Dear colleague,

At zero temperature the second subband of a hard-wall sheet of thickness $t$ starts to fill when the electron sheet density reaches
\begin{equation}
n_2=\frac{3\pi g\,m_d}{2\,m_z\,t^2}.
\label{eq:result}
\end{equation}
Here $g$ is the number of equivalent valleys, with spin not counted in $g$, $m_d$ is the in-plane density-of-states mass and $m_z$ is the confinement mass. I derive this for you twice, first by counting eigenstates and then from a diffusion kernel that uses no eigenstates.

\subsection*{Model and conventions}

The sheet occupies $0<z<t$ and is unbounded in $x$ and $y$. The electrons are independent, and each has two spin states in each of $g$ uncoupled parabolic valleys. These valleys share one sequence of subbands, which I call a ladder. In each valley the envelope function obeys the effective-mass Hamiltonian
\begin{equation}
H=-\frac{\hbar^2}{2}\left(\frac{1}{m_x}\frac{\partial^2}{\partial x^2}
+\frac{1}{m_y}\frac{\partial^2}{\partial y^2}
+\frac{1}{m_z}\frac{\partial^2}{\partial z^2}\right)
\label{eq:H}
\end{equation}
and vanishes at $z=0$ and $z=t$. The potential between the walls is flat at every density, so the box levels are fixed. Energies, including the chemical potential $\mu$, are measured from the band edge in the sheet. States below $\mu$ are full and states above it are empty. The threshold $n_2$ is the density at which $\mu$ reaches the bottom of the second subband. I write $q$ for the elementary charge and abbreviate
\begin{equation}
m_d=\sqrt{m_xm_y},\qquad
D=\frac{g\,m_d}{\pi\hbar^2},\qquad
E_*=\frac{\pi^2\hbar^2}{2m_zt^2}.
\label{eq:scales}
\end{equation}

\subsection*{First route: counting states in wave-vector space}

Take a rectangle of area $A$ in the plane, with periodic boundary conditions. The variables in Eq.~\eqref{eq:H} separate, and the eigenfunctions are $A^{-1/2}e^{i(k_xx+k_yy)}\varphi(z)$ with $\varphi''=-k_z^2\varphi$. A zero or imaginary $k_z$ gives no nonzero solution that vanishes on both walls. For real $k_z$ the wall at $z=0$ selects $\sin k_zz$, and the wall at $z=t$ requires $k_z=j\pi/t$ with $j=1,2,\dots$ The normalised transverse functions and the energies are therefore
\begin{equation}
\varphi_j(z)=\sqrt{\frac{2}{t}}\,\sin\frac{j\pi z}{t},\qquad
E=E_j+\frac{\hbar^2k_x^2}{2m_x}+\frac{\hbar^2k_y^2}{2m_y},\qquad
E_j=j^2E_*.
\label{eq:levels}
\end{equation}

For $\mu>E_j$ the occupied wave vectors of subband $j$ fill an ellipse with semi-axes $\sqrt{2m_x(\mu-E_j)}/\hbar$ and $\sqrt{2m_y(\mu-E_j)}/\hbar$. Its area is $\pi$ times their product,
\begin{equation}
S_j=\frac{2\pi m_d\,(\mu-E_j)}{\hbar^2},
\end{equation}
which is why the geometric mean of the in-plane masses enters. Each allowed wave vector takes up an area $(2\pi)^2/A$ and holds $2g$ electrons. For $A\to\infty$ the subband thus contributes $2gS_j/(2\pi)^2=D(\mu-E_j)$ electrons per unit area. With $\Theta$ the unit step, the total density is
\begin{equation}
n(\mu)=D\sum_{j=1}^{\infty}(\mu-E_j)\,\Theta(\mu-E_j).
\label{eq:nmu}
\end{equation}
At $\mu=E_2$ all terms beyond the first vanish, so
\begin{equation}
n_2=D\,(E_2-E_1).
\label{eq:spacing}
\end{equation}
The spacing is $E_2-E_1=3E_*$, and hence
\begin{equation}
n_2=\frac{g\,m_d}{\pi\hbar^2}\cdot\frac{3\pi^2\hbar^2}{2m_zt^2}
=\frac{3\pi g\,m_d}{2\,m_z\,t^2}.
\end{equation}

\subsection*{Second route: diffusion kernel and images}

Let $\rho(E)$ be the density of states per unit area, including spin and valleys. Its Laplace transform is the trace per unit area of $e^{-\beta H}$,
\begin{equation}
Z(\beta)=\int_0^\infty\rho(E)\,e^{-\beta E}\,dE
=2g\int_0^t K(\mathbf r,\mathbf r;\beta)\,dz .
\label{eq:trace}
\end{equation}
The positive parameter $\beta$ is a transform variable; the electrons remain at zero temperature. The kernel $K(\mathbf r,\mathbf r';\beta)$ solves the diffusion equation $\partial K/\partial\beta=-HK$, vanishes on the walls, and tends to $\delta(\mathbf r-\mathbf r')$ as $\beta\to0$. Because $H$ is a sum of three commuting terms, $K$ is a product of three one-dimensional kernels.

On an unbounded line, for a mass $m$ and a displacement $s$, the solution is the Gaussian of unit integral
\begin{equation}
G_m(s)=\sqrt{\frac{m}{2\pi\hbar^2\beta}}\,
\exp\!\left(-\frac{m s^2}{2\hbar^2\beta}\right).
\end{equation}
The two in-plane directions, with spin and valleys, contribute to Eq.~\eqref{eq:trace} the factor $2g\,G_{m_x}(0)\,G_{m_y}(0)=D/\beta$. Across the sheet, repeated reflection of the source in the two walls gives
\begin{equation}
K_z(z,z')=\sum_{l=-\infty}^{\infty}
\left[G_{m_z}(z-z'+2lt)-G_{m_z}(z+z'+2lt)\right].
\label{eq:images}
\end{equation}
Each term solves the transverse diffusion equation. Since the Gaussian is even, the positive term $l$ cancels the negative term $-l$ at $z=0$ and the negative term $-l-1$ at $z=t$. The source at $z=z'$ lies inside the sheet and all its images lie outside, so the initial condition holds as well.

Now set $z'=z$ and integrate from $0$ to $t$. The positive terms are independent of $z$ and give $t\sum_l G_{m_z}(2lt)$. In the negative terms substitute $s=2z+2lt$. The intervals of $s$ then cover the real line once, and these terms sum to $-\frac12\int G_{m_z}\,ds=-\frac12$. With $b=\beta E_*$ we have $t\,G_{m_z}(2lt)=\frac12\sqrt{\pi/b}\,e^{-\pi^2l^2/b}$, and pairing $l$ with $-l$ gives
\begin{equation}
Z(\beta)=\frac{D}{\beta}\left[\frac12\sqrt{\frac{\pi}{b}}-\frac12
+\sqrt{\frac{\pi}{b}}\sum_{l=1}^{\infty}e^{-\pi^2l^2/b}\right].
\label{eq:Z}
\end{equation}

To invert the transform, put $u=\sqrt{E/E_*}$, so that $dE=2E_*u\,du$ and $\beta E=bu^2$. The transform of $1$ is $1/\beta$, and the other two that we need are Gaussian integrals:
\begin{equation}
\int_0^\infty u\,e^{-\beta E}\,dE
=2E_*\int_0^\infty u^2e^{-bu^2}\,du
=\frac{1}{2\beta}\sqrt{\frac{\pi}{b}}
\end{equation}
and, after one integration by parts,
\begin{equation}
\int_0^\infty\frac{\sin2\pi lu}{\pi l}\,e^{-\beta E}\,dE
=\frac{2}{\beta}\int_0^\infty e^{-bu^2}\cos(2\pi lu)\,du
=\frac{1}{\beta}\sqrt{\frac{\pi}{b}}\,e^{-\pi^2l^2/b}.
\end{equation}
Comparison with Eq.~\eqref{eq:Z} yields
\begin{equation}
\rho(E)=D\left[u-\frac12+\sum_{l=1}^{\infty}\frac{\sin2\pi lu}{\pi l}\right].
\label{eq:rho}
\end{equation}
The sum is the Fourier series of the sawtooth $\frac12-(u-\lfloor u\rfloor)$, where $\lfloor u\rfloor$ is the integer part of $u$. Its partial sums are uniformly bounded, so dominated convergence justifies integrating it term by term. For non-integer $u$ it gives
\begin{equation}
\rho(E)=D\,\lfloor u\rfloor .
\label{eq:stairs}
\end{equation}

The in-plane factor $D/\beta$ is the transform of a step of height $D$, so each subband adds one such step to $\rho$ at its lower edge. The second step in Eq.~\eqref{eq:stairs} lies at $u=2$. Integrating Eq.~\eqref{eq:rho} up to that point, with $\int_0^2u\sin(2\pi lu)\,du=-1/(\pi l)$ and $\sum_{l\ge1}l^{-2}=\pi^2/6$, we obtain
\begin{equation}
n_2=DE_*\left[\frac{16}{3}-2-\frac{2}{\pi^2}\sum_{l=1}^{\infty}\frac{1}{l^2}\right]
=3DE_*=\frac{3\pi g\,m_d}{2\,m_z\,t^2}.
\end{equation}
The three terms in the bracket, $\frac{16}{3}$, $-2$ and $-\frac13$, come from the source itself, the negative images and the positive images. Their sum reproduces Eq.~\eqref{eq:result}.

The density of states $\rho/D$ is plotted against $E/E_*$, a form in which it is the same for every thickness and every set of masses. The source and the negative images give only the smooth curve $u-\frac12$, while the positive images, shown with the sum in Eq.~\eqref{eq:rho} cut off at $l=5$, build up the steps at the box levels $E_j=j^2E_*$ of the first route. The area under the full staircase to the left of $E_2$ is $n_2/(DE_*)=3$.

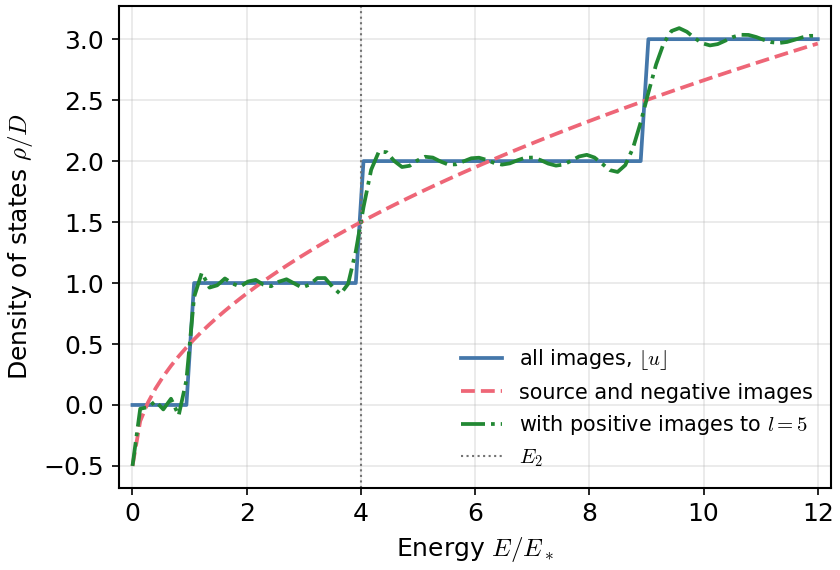

\subsection*{Numbers for your sheet}

For your silicon sheet of thickness $4$~nm I use a model whose unprimed ladder, meaning the valleys with their heavy mass along $z$, has the assumed parameters $g=2$, $m_z=0.9\,m_e$ and $m_x=m_y=0.2\,m_e$, where $m_e$ is the free-electron mass. The numbers that follow belong to this model. The first two levels are $E_1=26.1$~meV and $E_2=104$~meV, their spacing is $78.3$~meV, and $D=1.67\ \mathrm{eV^{-1}\,nm^{-2}}$. The threshold is
\begin{equation}
n_2=0.131\ \mathrm{nm^{-2}}=1.31 \times 10^{13}\ \mathrm{cm^{-2}}.
\end{equation}
The quantum capacitance per unit area is $C_Q=q^2\,dn/d\mu=q^2\rho(\mu)$. By Eq.~\eqref{eq:stairs} it doubles as the density passes $n_2$, in the model from $26.8$ to $53.5\ \mu\mathrm{F\,cm^{-2}}$.

\subsection*{What each route assumes}

The first route needs the transverse eigenfunctions to form a complete set, which the Sturm--Liouville theorem guarantees for this interval and these boundary conditions. It also needs the limit of large area, in which a count of lattice points becomes the area of an ellipse. The hard walls and the flat potential enter through the values of $E_j$. Equation~\eqref{eq:spacing} therefore holds for any confining potential $U(z)$ with at least two bound levels, provided that the masses are constant and the in-plane dispersion is parabolic.

The second route needs neither eigenfunctions nor a periodic cell. Its normalisation comes from the delta function at $\beta=0$, and the subband edges emerge as the jumps of a Fourier series. It relies on the uniqueness of the inverse Laplace transform, which fixes $\rho$ almost everywhere and so fixes its integral $n$. It uses the flat potential and the hard walls from the outset: the first makes the kernel Gaussian, and the second gives each reflection the factor $-1$.

Both routes assume zero temperature, independent electrons, Eq.~\eqref{eq:H}, a single ladder and fixed levels. The last two premises can be put as conditions on the parameters.

A second, primed ladder with the same band edge and confinement mass $m_z'$ starts at $(m_z/m_z')E_*$, by Eq.~\eqref{eq:levels}. It is empty at $\mu=4E_*$ if $m_z/m_z'\ge4$. With an assumed $m_z'=0.2\,m_e$ the ratio is $4.5$, and the primed ladder starts $13.1$~meV above $E_2$, so the box levels of the model meet this condition.

Fixed levels leave out the potential energy $U(z)$ that the electrons' own charge produces. For a density $n$ in the lowest subband and a dielectric constant $\kappa$, Poisson's equation reads $U''=-q^2n\varphi_1^2/(\kappa\epsilon_0)$, with $\epsilon_0$ the vacuum permittivity. With symmetric gating its solution, up to a constant, is
\begin{equation}
U(z)=-\frac{q^2n}{\kappa\epsilon_0t}
\left[\frac12\left(z-\frac t2\right)^2+\frac{t^2}{4\pi^2}\cos\frac{2\pi z}{t}\right].
\end{equation}
In the state $\varphi_j$ the mean of $(z-t/2)^2$ is $t^2[1/12-1/(2\pi^2j^2)]$. The mean of the cosine is $-\frac12$ for $j=1$ and zero for $j=2$. To first order in $U$ the spacing therefore changes by
\begin{equation}
\delta(E_2-E_1)=-\frac{5\,q^2nt}{16\pi^2\kappa\epsilon_0}.
\end{equation}
At $n=n_2=3DE_*$ this is a reduction of the spacing $3E_*$ by the fraction
\begin{equation}
\eta=\frac{5\,q^2Dt}{16\pi^2\kappa\epsilon_0}.
\end{equation}
I give the model the compiled room-temperature static dielectric constant of silicon, $\kappa=11.7$ (Ioffe Institute). The first-order reduction is then $25.6$~meV, or $\eta=0.33$. By Eq.~\eqref{eq:spacing} the threshold falls by the same fraction to first order in $\eta$, and Eq.~\eqref{eq:result} is its limit for $\eta\to0$.